# Edwards–Sienko scaling of the critical donor density

A doped semiconductor channel changes from insulating to metallic when its donor density $n$ passes a critical density $n_c$. The Edwards–Sienko relation ties $n_c$ to the size $a_H$ of the electron state on one isolated donor:

$$n_c^{1/3}\,a_H=K .$$

The worked example is a model memory-oxide channel of composition $\mathrm{Na}_x\mathrm{WO_3}$. Each sodium atom is taken to donate one electron, and the parameters of the film are assumed values. The numbers below therefore belong to the model.

## Conventions and premises

- SI units are used. $\varepsilon$ is the relative static permittivity, $m$ the effective mass, and $C=e^2/(4\pi\varepsilon_0\varepsilon)$ the Coulomb strength.
- $E>0$ is the binding energy of one isolated donor, measured from the band edge.
- The band is isotropic and parabolic with one minimum and two spin states, except where a lattice correction is derived. There is no compensation.
- The crystal has a cubic cell of edge $d$ with one sodium site, so $n=x/d^3$ with $0\le x\le1$.

The assumed parameters are $K=$ 0.26 with a half-width of 0.05, $\varepsilon=$ 10, $m/m_e=$ 0.8 and $d=$ 0.4 nm.

## Dimensional analysis

Take $\hbar$, $m$ and $C$ as the base quantities. They fix one length and one energy:

$$a=\frac{\hbar^2}{mC}=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{me^2},\qquad
E_0=\frac{mC^2}{2\hbar^2}=\frac{\hbar^2}{2ma^2}=\frac{C}{2a}.$$

These are the radius and binding energy of a hydrogen-like donor. Its radial function $u=re^{-r/a}$ obeys $u''=(1/a^2-2/(ar))\,u$, which is the radial equation at binding energy $E_0$.

Now let $n_c$ depend also on $E$, on the temperature $T$ and on $d$. Seven quantities with three independent dimensions form four dimensionless groups, so

$$n_c^{1/3}a=F(\eta,t,\delta),\qquad \eta=\frac{E}{E_0},\quad t=\frac{k_BT}{E_0},\quad \delta=\frac da .$$

For a hydrogen-like donor at $T=0$ with $d\ll a$, the premise that $a$ is the relevant length leaves the constant $F(1,0,0)=K$. Then

$$n_0=\frac{K^3}{a^3}\propto\left(\frac m\varepsilon\right)^3 .$$

The model has $a=$ 0.661 nm and $E_0=$ 109 meV, which gives $n_0=$ 6.07 × 10¹⁹ cm⁻³, or $x=$ 0.00389. The assumed spread of $K$ multiplies this density by a factor from 0.527 to 1.69, because $K$ enters as a cube.

## Two lengths for a donor with extra binding

When $E\ne E_0$, dimensional analysis leaves the function $F(\eta,0,0)$ open. A choice of $a_H$ closes it. Two choices are:

1. **Coulomb length.** The potential energy $-C/r$ equals $-E$ at $r=C/E$. Half this radius is $a_C=C/(2E)=a/\eta$.
2. **Decay length.** Far from the donor the radial equation tends to $u''=(2mE/\hbar^2)u$. The exponential decay length is $a_q=\hbar/\sqrt{2mE}=a/\sqrt\eta$.

Both equal $a$ at $\eta=1$, so both carry the same $K$ there. Keeping that $K$ at other $\eta$ is a further premise, and it gives two different laws:

$$n_C=K^3\left(\frac{2E}{C}\right)^3=n_0\,\eta^3\propto(\varepsilon E)^3,\qquad
n_q=K^3\frac{(2mE)^{3/2}}{\hbar^3}=n_0\,\eta^{3/2}\propto(mE)^{3/2}.$$

Their ratio is $n_C/n_q=\eta^{3/2}$. A value of $K$ must therefore be used with the length for which it was defined.

## Small and large extra binding

Let a short-range potential at the donor add a fixed energy $\Delta$, so that $E=E_0+\Delta$. This additive form, with $\Delta$ independent of $m$ and $\varepsilon$, is a premise of the model. With the Rydberg energy $\mathrm{Ry}$,

$$s=\frac{\Delta}{E_0}=\frac{\Delta\,\varepsilon^2}{\mathrm{Ry}\,(m/m_e)},\qquad \eta=1+s .$$

One ratio now controls the regimes of $m$, $\varepsilon$ and $\Delta$.

**Small $s$.** Expansion of the powers of $1+s$ gives

$$n_q=n_0\left(1+\tfrac32s+\dots\right),\qquad n_C=n_0\left(1+3s+\dots\right).$$

**Large $s$.** Factoring out $s$ gives

$$n_q=K^3\frac{(2m\Delta)^{3/2}}{\hbar^3}\left(1+\frac{3}{2s}+\dots\right),\qquad
n_C=K^3\left(\frac{2\Delta}{C}\right)^3\left(1+\frac3s+\dots\right).$$

The leading powers follow:

| Parameter varied | Regime of small $s$ | $n_q$ at large $s$ | $n_C$ at large $s$ |
|---|---|---|---|
| $m$ | $m^3$ (large $m$) | $m^{3/2}$ (small $m$) | $m^0$ (small $m$) |
| $\varepsilon$ | $\varepsilon^{-3}$ (small $\varepsilon$) | $\varepsilon^0$ (large $\varepsilon$) | $\varepsilon^3$ (large $\varepsilon$) |
| $\Delta$ | $\Delta^0$ (small $\Delta$) | $\Delta^{3/2}$ (large $\Delta$) | $\Delta^3$ (large $\Delta$) |

The crossover is placed at $s=1$, where the two parts of $E$ are equal. There $n_q=2^{3/2}n_0$ and $n_C=8n_0$.

The two laws respond differently to permittivity. Since $\varepsilon E=\mathrm{Ry}(m/m_e)/\varepsilon+\varepsilon\Delta$, the density $n_C$ has a minimum as a function of $\varepsilon$, and setting the derivative to zero puts it at $s=1$. The density $n_q$ falls toward a plateau instead.

The plot below shows both laws and the hydrogen-like density $n_0$ against $\varepsilon$, for $m/m_e=$ 0.8, $K=$ 0.26 and an assumed extra binding $\Delta=$ 50 meV. The three curves draw together at small $\varepsilon$ and separate through the crossover at $\varepsilon=$ 14.8, where $n_C$ turns upward. Beyond it $n_q$ levels off, while $n_0$ keeps falling.

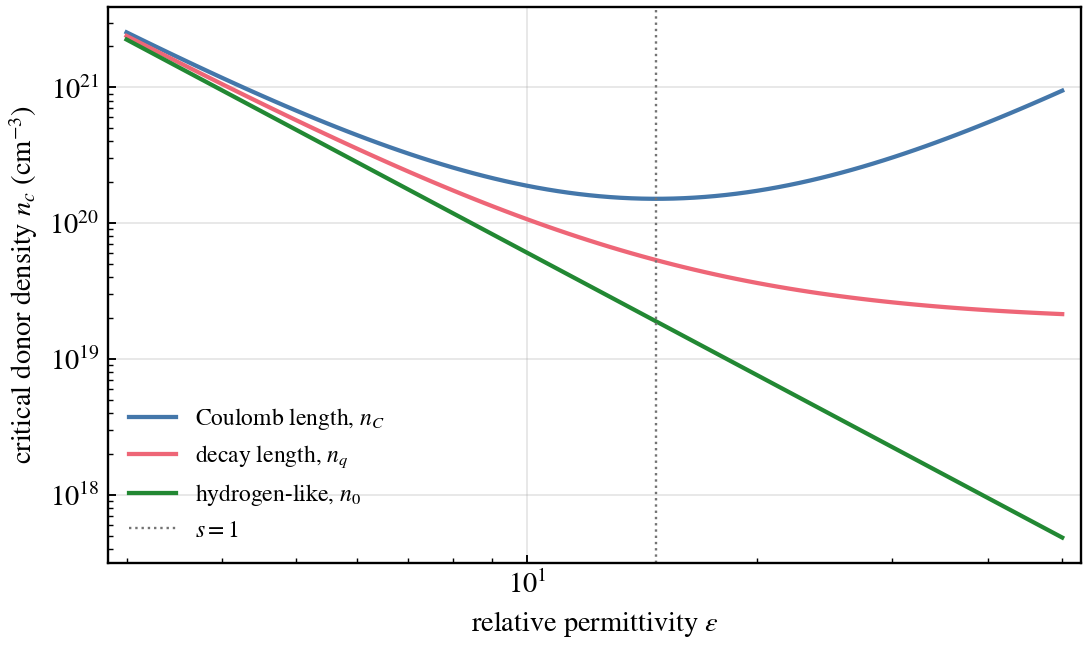

Between the limits, the local exponents are logarithmic derivatives. With $p=s/(1+s)$,

$$\frac{\partial\ln n_q}{\partial\ln m}=3-\tfrac32p,\quad
\frac{\partial\ln n_C}{\partial\ln m}=3-3p,\quad
\frac{\partial\ln n_q}{\partial\ln\varepsilon}=-3+3p,\quad
\frac{\partial\ln n_C}{\partial\ln\varepsilon}=-3+6p .$$

For an assumed $\Delta=$ 50 meV the film has $s=$ 0.459 and $E=$ 159 meV. It lies on the small-$s$ side of the crossover.

| Law | Length (nm) | $n_c$ (cm⁻³) | $x_c$ | Exponent in $m$ | Exponent in $\varepsilon$ |
|---|---|---|---|---|---|
| Hydrogen-like, $\Delta=0$ | 0.661 | 6.07 × 10¹⁹ | 0.00389 | 3 | −3 |
| Decay length | 0.548 | 1.07 × 10²⁰ | 0.00685 | 2.53 | −2.06 |
| Coulomb length | 0.453 | 1.89 × 10²⁰ | 0.0121 | 2.06 | −1.11 |

## A screening criterion that yields a constant

The constant $K$ can be calculated once a criterion for the transition is chosen. Take a hydrogen-like donor, $\Delta=0$, and free electrons with linear static Thomas–Fermi screening. Define the threshold by equality of screening length and donor radius, $qa=1$, where

$$q^2=\frac{e^2}{\varepsilon_0\varepsilon}\frac{\partial n}{\partial\mu}$$

and $\mu$ is the chemical potential. At $T=0$, $n=k_F^3/(3\pi^2)$ and $\partial n/\partial\mu=mk_F/(\pi^2\hbar^2)$. Hence

$$q^2=\frac{4k_F}{\pi a},\qquad k_Fa=\frac\pi4,\qquad
n_ca^3=\frac{(\pi/4)^3}{3\pi^2}=\frac{\pi}{192}.$$

The criterion gives $K_s=(\pi/192)^{1/3}=$ 0.254, which lies inside the assumed band for $K$. The next two sections use $K_s$, because this criterion lets the dependence on $t$ and $\delta$ be derived.

## Low and high temperature

At finite temperature the threshold is still defined by $qa=1$ in the free-electron gas. Let $\xi=\mu/(k_BT)$ and let $F_j(\xi)$ be the Fermi–Dirac integral with prefactor $1/\Gamma(j+1)$. The density and its derivative are

$$na^3=2\left(\frac{t}{4\pi}\right)^{3/2}F_{1/2}(\xi),\qquad
q^2a^2=2\sqrt{\frac t\pi}\,F_{-1/2}(\xi).$$

Setting the second expression to 1 gives the threshold curve in parametric form:

$$t=\frac{\pi}{4F_{-1/2}^2(\xi)},\qquad n_ca^3=\frac{F_{1/2}(\xi)}{32\,F_{-1/2}^3(\xi)} .$$

**Low temperature, $\xi\gg1$.** The Sommerfeld expansions are

$$F_{-1/2}=\frac{2\xi^{1/2}}{\sqrt\pi}\left(1-\frac{\pi^2}{24\xi^2}+\dots\right),\qquad
F_{1/2}=\frac{4\xi^{3/2}}{3\sqrt\pi}\left(1+\frac{\pi^2}{8\xi^2}+\dots\right).$$

The factor $F_{-1/2}^{-3}$ contributes $+\pi^2/(8\xi^2)$, and $F_{1/2}$ contributes the same amount. To leading order $\xi=\pi^2/(16t)$, so

$$n_ca^3=\frac{\pi}{192}\left(1+\frac{64}{\pi^2}t^2+\dots\right).$$

**High temperature, $\xi\to-\infty$.** With $z=e^\xi$, $F_{-1/2}=z-z^2/\sqrt2+\dots$ and $F_{1/2}=z-z^2/(2\sqrt2)+\dots$. Their ratio is $1+z/(2\sqrt2)+\dots$, and $z=\tfrac12\sqrt{\pi/t}$ to leading order. This gives

$$n_ca^3=\frac{t}{8\pi}\left(1+\sqrt{\frac{\pi}{32t}}+\dots\right).$$

In dimensional form the leading term is $n_c=\varepsilon_0\varepsilon k_BT/(e^2a^2)$. It scales as $Tm^2/\varepsilon$, while the low-temperature term scales as $(m/\varepsilon)^3$.

The two leading terms meet at

$$t_\times=\frac{\pi^2}{24},\qquad T_\times=\frac{\pi^2E_0}{24k_B}.$$

For the model film without extra binding, $T_\times=$ 519 K. At 300 K, $t=$ 0.238, which is below the crossover. The parametric solution raises the threshold density by a factor of 1.37 over its zero-temperature value. The quadratic formula gives a factor of 1.37.

## Fine and coarse lattices

A finite cell edge brings in a second length. To derive its effect at $T=0$, replace the parabola by a simple cubic band with one orbital per cell:

$$\epsilon(\mathbf k)=2J\left(3-\sum_i\cos k_id\right),\qquad J=\frac{\hbar^2}{2md^2}.$$

The choice of $J$ keeps the mass $m$ at the band edge. Write the Fermi energy as $\hbar^2k_0^2/(2m)$. The expansion of the cosines gives, along a unit vector with components $\nu_i$,

$$k^2=k_0^2\left(1+\frac{k_0^2d^2}{12}\sum_i\nu_i^4+\dots\right).$$

The average of $\sum_i\nu_i^4$ over directions is $3/5$. Averaging $k^3$ therefore yields

$$n=\frac{k_0^3}{3\pi^2}\left(1+\frac{3k_0^2d^2}{40}+\dots\right),\qquad
\frac{\partial n}{\partial\mu}=\frac{mk_0}{\pi^2\hbar^2}\left(1+\frac{k_0^2d^2}{8}+\dots\right).$$

The condition $qa=1$ becomes $k_0a\,(1+k_0^2d^2/8)=\pi/4$. The cube of $k_0a$ thus falls by the fraction $3k_0^2d^2/8$, while the density factor adds $3k_0^2d^2/40$. Their sum is $-3k_0^2d^2/10$, and with $k_0d=\pi\delta/4$ to leading order,

$$n_ca^3=\frac{\pi}{192}\left(1-\frac{3\pi^2}{160}\delta^2+\dots\right).$$

The lattice raises the density of states, strengthens screening and lowers the threshold. For the model film $\delta=$ 0.605, and the leading term lowers $n_c$ by 6.77 percent.

For small $t$ and $\delta$ together, the leading corrections add. They cancel on the line

$$t=\frac{\pi^2}{8}\sqrt{\frac{3}{160}}\;\delta ,$$

which for this film corresponds to 129 K.

The coarse-lattice side has a bound from composition. If $n_c=K^3/a^3$ is kept as a premise at finite $\delta$, then $x_c=(K\delta)^3$. It reaches the full occupation $x=1$ at $\delta=1/K$, or $a=Kd$. For smaller $a$ this law has no transition within $0\le x\le1$. In the model this limiting radius is 0.104 nm.

## Map of the crossovers

Each entry varies one quantity and holds the others at their model values.

| Quantity | Condition | Model value | What changes |
|---|---|---|---|
| Extra binding $\Delta$ | $\Delta=E_0$ | 109 meV | hydrogen-like to short-range binding |
| Permittivity $\varepsilon$ | $s=1$ | 14.8 | $n_C$ passes its minimum |
| Mass $m/m_e$ | $s=1$ | 0.367 | hydrogen-like above, short-range below |
| Temperature, $\Delta=0$ | $t=\pi^2/24$ | 519 K | degenerate to classical screening |
| Cell edge $d$, $\Delta=0$ | $d=a/K$ | 2.54 nm | $x_c$ reaches 1 |

## Worked exercises

**1. Permittivity at a given composition.** A film has $x=$ 0.01 and $\Delta=0$. At what permittivity does it sit at the transition if $m$ and $d$ keep their model values?

Set $n=x/d^3=K^3/a^3$ and use $a=\varepsilon a_0m_e/m$, with $a_0$ the Bohr radius. Then $\varepsilon=K(m/m_e)/(a_0n^{1/3})=$ 7.30. A larger $\varepsilon$ lowers $n_c$ and puts the film on the metallic side.

**2. Converting the constant.** A critical density was calculated as $n_q$ with the model $\Delta$. What product results if it is multiplied by the Coulomb length?

The product is $n_q^{1/3}a_C=Ka_C/a_q=K/\sqrt{1+s}=$ 0.215. The change reflects the definition of length, since the density is the same.

**3. Doubling the screening threshold.** For $\Delta=0$ and a parabolic band, at what temperature is the threshold density twice its zero-temperature value?

The parametric curve requires $6F_{1/2}(\xi)/(\pi F_{-1/2}^3(\xi))=2$. Its numerical root is $\xi=$ 1.61. Inserting it in $t=\pi/(4F_{-1/2}^2)$ gives $t=$ 0.467, which is 590 K for the model film.